# Poisson growth without interlayer transport: a wrong width and its repair

The first attempt in these notes is **wrong**. It takes the rms width of the surface to be proportional to the deposited dose, $W=T$, whereas the model gives $W=\sqrt{T}$.

## Model and conventions

My setting is Si deposited on Si(001) near room temperature, to a dose of 20 monolayers (ML). I describe it by a lattice model with four premises.

1. The starting surface is flat, and so large that fractions of sites equal probabilities.
2. Atoms arrive at random sites under a uniform flux, and none desorbs.
3. All layers have the same number of sites, and every atom of layer $n$ sits on an occupied site of layer $n-1$. There are no overhangs or buried vacancies.
4. An atom that lands on top of layer $n-1$ belongs to layer $n$ and stays there. It may move within that layer, but it crosses no step, upward or downward.

The fourth premise is my assumption for growth near room temperature, and the substrate temperature enters nowhere else. All results below belong to this model and hold under these four premises.

The symbol $T$ denotes the dose in monolayers, that is, the flux in monolayers per second times the growth time. The local height $h$ is a whole number of layers, with $h=0$ on the bare substrate. To turn layers into lengths I use an assumed layer height $d$ of 0.14 nm.

The coverage $\theta_n$ is the occupied fraction of layer $n$. The substrate has $\theta_0=1$, and at the start $\theta_n=0$ for $n\ge1$. By premise 3, $\theta_n$ is the probability that $h\ge n$, so the fraction of the surface exposed at height $n$ is

$$p_n=\theta_n-\theta_{n+1}.$$

I define averages and the rms width, in layers, by

$$\langle f(h)\rangle=\sum_{n=0}^{\infty}f(n)\,p_n,\qquad W^2=\langle h^2\rangle-\langle h\rangle^2 .$$

Layer $n$ gains the atoms that land on the exposed part of layer $n-1$, and it loses none. Motion within a layer changes no coverage. Hence

$$\frac{d\theta_n}{dT}=p_{n-1}=\theta_{n-1}-\theta_n,\qquad n\ge1. \tag{1}$$

Subtracting the equations of neighbouring layers gives

$$\frac{dp_n}{dT}=p_{n-1}-p_n,\qquad n\ge0, \tag{2}$$

with the convention $p_{-1}=0$. At the start $p_0=1$ and all other $p_n$ vanish. I substitute $p_n=e^{-T}u_n$, which leaves $u_0=1$ and $du_n/dT=u_{n-1}$ with $u_n(0)=0$ for $n\ge1$. Repeated integration gives $u_n=T^n/n!$, so the heights follow the Poisson distribution

$$p_n(T)=e^{-T}\,\frac{T^n}{n!}. \tag{3}$$

Both the wrong attempt and the mended derivation start from these three equations.

## The wrong attempt

My plan is to find the width after one monolayer and then scale it up to the full dose.

**Line A.** At $T=1$, equation (3) reads $p_n=e^{-1}/n!$. The first two factorial moments are

$$\langle h\rangle=e^{-1}\sum_{n\ge1}\frac{1}{(n-1)!}=1,\qquad \langle h(h-1)\rangle=e^{-1}\sum_{n\ge2}\frac{1}{(n-2)!}=1 .$$

Thus $\langle h^2\rangle=2$, and the width after one monolayer is $W(1)=1$.

**Line B.** Two doses $T_1$ and $T_2$ combine by the binomial theorem:

$$\sum_{k=0}^{n}p_k(T_1)\,p_{n-k}(T_2)=e^{-(T_1+T_2)}\,\frac{(T_1+T_2)^n}{n!}=p_n(T_1+T_2). \tag{4}$$

For a whole number $T$ of monolayers, the height is therefore distributed like a sum

$$h=X_1+X_2+\dots+X_T ,$$

in which each $X_j$ is an auxiliary random variable with the distribution of line A, with mean 1 and width 1. Here and below, an equation between $h$ and the $X_j$ means equality of distributions.

**Line C.** Each monolayer adds one layer to the mean height, so $\langle h\rangle=T$. This agrees with the number of atoms deposited.

**Line D (wrong).** In the same way, each monolayer adds one layer to the width:

$$W=\underbrace{W(1)+W(1)+\dots+W(1)}_{T\ \text{terms}}=T\qquad\text{(wrong)}.$$

**Wrong answer.** After 20 ML I obtain a width of 20 layers, or 2.80 nm, equal to the mean thickness of the film.

This formula passes two checks. It gives $W=0$ for the flat start, and it gives $W=1$ at one monolayer, where I built it to agree. Neither check can distinguish $T$ from $\sqrt{T}$, because the two functions coincide at 0 and at 1.

## The symptom

**The answer depends on how I divide the dose.** Equation (4) holds for portions of any size, so I may repeat the argument with half monolayers. At $T=1/2$, equation (3) gives $p_n=e^{-1/2}\,2^{-n}/n!$. The sums of line A then yield $\langle h\rangle=1/2$ and $\langle h(h-1)\rangle=1/4$, so

$$W(1/2)^2=\frac14+\frac12-\frac14=\frac12 .$$

The full dose contains $2T$ such portions. Adding their widths as in line D gives

$$W=2T\cdot\frac{1}{\sqrt2}=\sqrt2\,T\qquad\text{(wrong again)}.$$

For the same film I now have 28.3 layers in place of 20. The division into portions is my own bookkeeping and appears nowhere in equation (1). A single height distribution has a single width, so the rule for combining portions must be at fault.

**A linear law also violates a bound at small dose.** Since $h$ is a whole number, $h(h-1)\ge0$ at every site, and hence $\langle h^2\rangle\ge\langle h\rangle$. Premises 2 and 3 make the mean height equal to the dose, which gives

$$W^2\ge T(1-T). \tag{5}$$

At a quarter of a monolayer this requires a width of at least 0.433 layers, while $W=T$ offers $1/4$. A different prefactor does not help. For any constant $\kappa$, the law $W=\kappa T$ violates (5) throughout $0<T<1/(1+\kappa^2)$. The error therefore lies in the power of $T$.

## The faulty line

Lines A, B and C are sound, and the fault is in line D. Means add because averaging is linear. The width is the square root of a quadratic average, so I have to square the sum before I average it.

I write $\delta X_j=X_j-1$ and define the covariances $C_{ij}=\langle\delta X_i\,\delta X_j\rangle$. Line A gives $C_{jj}=1$, so

$$W^2=\Big\langle\Big(\sum_{j=1}^{T}\delta X_j\Big)^2\Big\rangle=T+\sum_{i\ne j}C_{ij}. \tag{6}$$

The last sum has $T(T-1)$ terms. None of them exceeds 1, because

$$\langle(X_i-X_j)^2\rangle=2-2C_{ij}\ge0 .$$

To reach $W^2=T^2$, every one of these covariances must equal 1. The same identity then forces $X_i=X_j$ with probability one, so that $h=TX_1$. Line D has thus assumed that every term of the sum takes the same value as the first.

That hidden assumption contradicts the rate equations. If $h=TX_1$, the bare fraction of the substrate equals the probability that $X_1=0$, which is $e^{-1}$, or 0.368. Equation (3) gives a bare fraction $e^{-T}$, which at 20 ML is 2.06 × 10⁻⁹.

The correct covariances follow from equation (4). Its left side is the distribution of a sum of two independent variables. Applied repeatedly, it shows that $h$ is distributed like a sum of independent $X_j$, for which $C_{ij}=0$ for $i\ne j$. At 20 ML, line D counts 400 unit terms in (6). The 20 diagonal terms belong there, and the other 380 are zero. The line should have read

$$W^2=\underbrace{W(1)^2+W(1)^2+\dots+W(1)^2}_{T\ \text{terms}}=T .$$

## The mended derivation

I now derive the coverages and the width for any dose $T\ge0$, without dividing it into portions.

**Coverages.** Layer $n$ is empty at the sites whose height is below $n$. Summing (3) over those heights gives

$$\boxed{\;\theta_n(T)=1-e^{-T}\sum_{k=0}^{n-1}\frac{T^k}{k!}\;},\qquad n\ge1. \tag{7}$$

When I differentiate (7), the terms cancel in pairs and leave $e^{-T}T^{n-1}/(n-1)!$. This is $p_{n-1}$, as equation (1) demands. At $T=0$ the sum equals 1, so the initial condition $\theta_n=0$ is met as well.

**Width.** The generating function of the heights is

$$G(z)=\sum_{n=0}^{\infty}p_nz^n=e^{-T}\sum_{n=0}^{\infty}\frac{(Tz)^n}{n!}=e^{T(z-1)}. \tag{8}$$

The series converges for every $z$, so all moments exist and I may differentiate term by term. At $z=1$,

$$\langle h\rangle=G'(1)=T,\qquad\langle h(h-1)\rangle=G''(1)=T^2 .$$

Hence $\langle h^2\rangle=T^2+T$. Subtracting the square of the mean removes the term $T^2$ and leaves

$$\boxed{\;W=\sqrt{T}\ \text{layers}\;}. \tag{9}$$

**A check from the rate equation.** I multiply (2) by $f(n)$, sum over $n$ and shift the index in the gain term. For a polynomial $f$ this gives

$$\frac{d\langle f(h)\rangle}{dT}=\langle f(h+1)-f(h)\rangle .$$

The choice $f=h$ yields $d\langle h\rangle/dT=1$, and $f=h^2$ yields $d\langle h^2\rangle/dT=2\langle h\rangle+1$. Therefore

$$\frac{dW^2}{dT}=2\langle h\rangle+1-2\langle h\rangle=1 .$$

With $W=0$ at the start, this reproduces (9). Each monolayer adds one unit to the variance. The width itself grows at the rate $dW/dT=1/(2\sqrt{T})$, which decreases as the film thickens.

**Both symptoms disappear.** If I divide the dose into $m$ equal portions, each has variance $T/m$, and the variances add up to $T$ for every $m$. The bound (5) becomes $T\ge T(1-T)$, which holds at every dose.

The wrong width $W=T$ and the mended width $W=\sqrt{T}$ are compared in the figure with the lower bound from (5), which is $\sqrt{T(1-T)}$ below one monolayer and zero above. The straight line falls below the bound for $0<T<1/2$, whereas the mended curve stays above it and approaches it at small dose. The two laws meet only at $T=0$ and $T=1$, the very doses at which I checked my first answer, and beyond one monolayer they draw steadily apart.

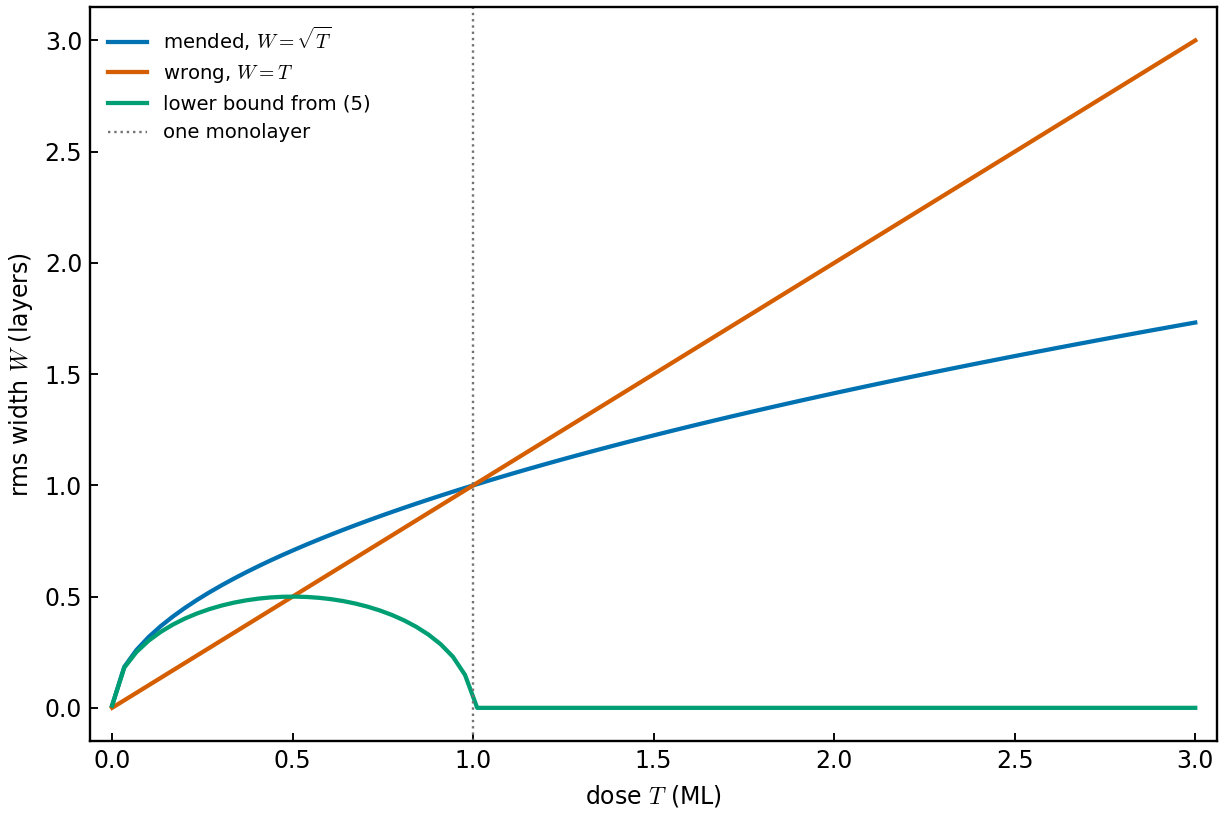

## The size of the error

For $T>0$ the ratio of the wrong width to the mended one is

$$\frac{W_{\text{wrong}}}{W}=\frac{T}{\sqrt{T}}=\sqrt{T}.$$

The slip underestimates the width below one monolayer and overestimates it above, by a factor that grows without bound. With the assumed layer height, the model gives these widths:

| Dose (ML) | Wrong width $Td$ (nm) | Mended width $\sqrt{T}\,d$ (nm) | Wrong / mended |
|---|---|---|---|
| 0.25 | 0.0350 | 0.0700 | 0.500 |
| 1 | 0.140 | 0.140 | 1 |
| 5 | 0.700 | 0.313 | 2.24 |
| 20 | 2.80 | 0.626 | 4.47 |
| 100 | 14 | 1.40 | 10 |

**At 20 ML.** The mended width is 4.47 layers, or 0.626 nm, which is 22.4 % of the mean thickness. My wrong answer is too large by 15.5 layers, or 2.17 nm. That is a factor of 4.47, or an overestimate of 347 %. The model would need 400 ML to reach the width that I claimed for 20 ML.

**In the coverages.** At this dose equation (7) gives:

| Layer $n$ | Coverage $\theta_n$ |
|---|---|
| 10 | 0.995 |
| 15 | 0.895 |
| 20 | 0.530 |
| 25 | 0.157 |
| 30 | 0.0218 |
| 40 | 5.32 × 10⁻⁵ |

The heights within one mended width of the mean are 16 to 24. They make up the fraction $\theta_{16}-\theta_{25}$ of the surface, which is 68.7 %. The sites that lie at least one wrong width from the mean have $h=0$ or $h\ge40$. Their fraction is $p_0+\theta_{40}$, which is 5.32 × 10⁻⁵.

**In the diffracted intensity.** I assume kinematic scattering, with the same amplitude from every exposed site. Neighbouring levels then differ in phase by $q_zd$, where $q_z$ is the momentum transfer normal to the surface divided by $\hbar$. I let $\varphi$ be the departure of this phase from a multiple of $2\pi$. By (8), the coherent specular intensity, normalised to that of the flat surface, is

$$I(\varphi)=\big|G(e^{i\varphi})\big|^2=\exp\big[-2T(1-\cos\varphi)\big]. \tag{10}$$

The same squared modulus equals $\langle\cos[\varphi(h-h')]\rangle$, where $h$ and $h'$ are two independent draws from the height distribution. Since $\langle(h-h')^2\rangle=2W^2$, its expansion about the in-phase condition is

$$I(\varphi)=1-W^2\varphi^2+O(\varphi^4).$$

Expanding (10) gives $1-T\varphi^2+O(\varphi^4)$, in agreement with (9). At 20 ML the coefficient of $-\varphi^2$ is therefore 20, whereas line D predicts 400. The slip overstates the initial loss of specular intensity by a factor of 20, the square of its error in the width.